## Question: which exchange fraction puts the self-trapped hole in β-Ga₂O₃ on a straight line?

I have hybrid-functional data for a self-trapped hole in β-Ga₂O₃ at two fractions $\alpha$ of Fock exchange. The $N$-electron cell contains the hole (charge $+1$); the $(N+1)$-electron cell is neutral. The geometry is that of the trapped hole throughout. $\varepsilon(f)$ is the hole orbital's eigenvalue at occupation $f$, measured from the valence-band maximum of the perfect crystal at the same $\alpha$ and corrected for finite cell size. The values are made up for this exercise and rounded to two decimals.

| Run | $\alpha$ | $\varepsilon(0)$ (eV) | $\varepsilon(1)$ (eV) |
|---|---|---|---|
| A | 0.15 | 1.21 | 1.76 |
| B | 0.35 | 1.93 | 1.48 |

Run A also gives $\Delta E=E(N+1)-E(N)=$ 1.50 eV from total energies, on the same energy scale. Each energy has an independent standard error $s=$ 0.02 eV; $\alpha$ has none. What are the curvature, the Koopmans-compliant $\alpha_K$ and the level there, and how certain are they?

## Answer

**Model.** Take the energy to be quadratic in $f$:

$$E(f)=E(N)+f\,\Delta E-\tfrac{b}{2}f(1-f).$$

Janak's theorem, $\varepsilon=dE/df$, gives $\varepsilon(0)=\Delta E-b/2$ and $\varepsilon(1)=\Delta E+b/2$. Hence

$$b=\varepsilon(1)-\varepsilon(0),\qquad \Delta E-\varepsilon(0)=\varepsilon(1)-\Delta E=\tfrac{b}{2}.$$

The last quantity is the non-Koopmans energy.

**Curvature.** The runs give $b_A=$ 0.55 eV (convex) and $b_B=$ -0.45 eV (concave).

For run A, $b_A/2=$ 0.275 eV, while $\Delta E-\varepsilon(0)=$ 0.290 eV. Their difference is $\Delta E-[\varepsilon(0)+\varepsilon(1)]/2$, with standard error $s\sqrt{3/2}=$ 0.024 eV. The mismatch is smaller than that, so run A is consistent with the quadratic form.

**Compliance.** Assume both eigenvalues are linear in $\alpha$ for $0\le\alpha\le1$. With $\tau=(\alpha-\alpha_A)/(\alpha_B-\alpha_A)$,

$$b(\alpha)=(1-\tau)b_A+\tau b_B.$$

This gives $b(0)=$ 1.30 eV and $b(1)=$ -3.70 eV. Setting $b(\alpha_K)=0$,

$$\alpha_K=\frac{b(0)}{b(0)-b(1)}=0.260.$$

There $\tau_K=$ 0.55, and both eigenvalues equal $\Delta E$:

$$\varepsilon_K=(1-\tau_K)\varepsilon_A(0)+\tau_K\varepsilon_B(0)=1.61\ \text{eV}.$$

Setting $b(\alpha_K)=0$ means finding where the two eigenvalue lines cross; they are drawn here against $\alpha$ through the data of runs A and B, with energies measured from the valence-band maximum. To the left of the crossing $\varepsilon(1)$ lies above $\varepsilon(0)$ and $E(f)$ is convex; to the right the order is reversed and $E(f)$ is concave. The crossing lies between the two runs, at $\alpha_K=$ 0.260 and $\varepsilon_K=$ 1.61 eV.

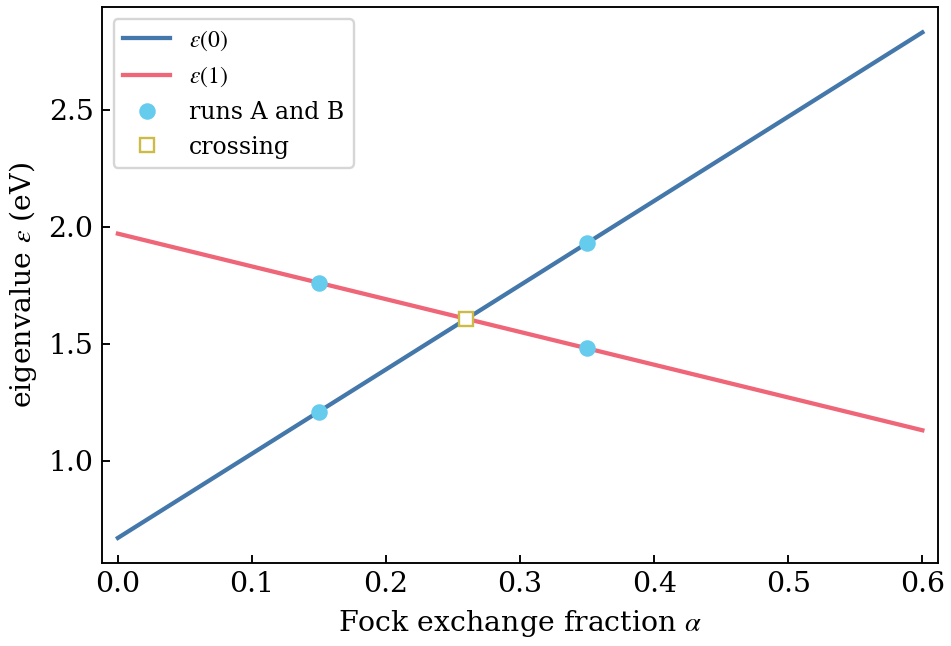

**Errors, to first order.** Each $b_A$, $b_B$ has standard error $\sqrt2\,s$, so

$$\sigma_b(\alpha)=\sqrt2\,s\,g(\tau),\qquad g(\tau)=\sqrt{(1-\tau)^2+\tau^2}.$$

That is 0.05 eV for $b(0)$ and 0.15 eV for $b(1)$. An error $\delta b$ at $\alpha_K$ moves the zero by $-\delta b/[b(1)-b(0)]$, hence

$$\sigma(\alpha_K)=\frac{\sqrt2\,s\,g(\tau_K)}{|b(1)-b(0)|}=0.004.$$

Don't propagate the errors of $b(0)$ and $b(1)$ as if independent: they share the same data, and that shortcut gives 0.011, more than twice as much.

For the level, let $m_f=\varepsilon_B(f)-\varepsilon_A(f)$ and let $u_f=(1-\tau_K)\delta\varepsilon_A(f)+\tau_K\delta\varepsilon_B(f)$ for $f=0,1$. The crossing obeys $\delta\varepsilon_K=u_0+m_0\delta\tau=u_1+m_1\delta\tau$. Eliminating $\delta\tau$,

$$\delta\varepsilon_K=\frac{m_0u_1-m_1u_0}{m_0-m_1},\qquad \sigma(\varepsilon_K)=s\,g(\tau_K)\frac{\sqrt{m_0^2+m_1^2}}{|m_0-m_1|}=0.011\ \text{eV}.$$

**Result:** $\alpha_K=$ 0.260 ± 0.004 and $\varepsilon_K=$ 1.61 ± 0.01 eV above the valence-band maximum.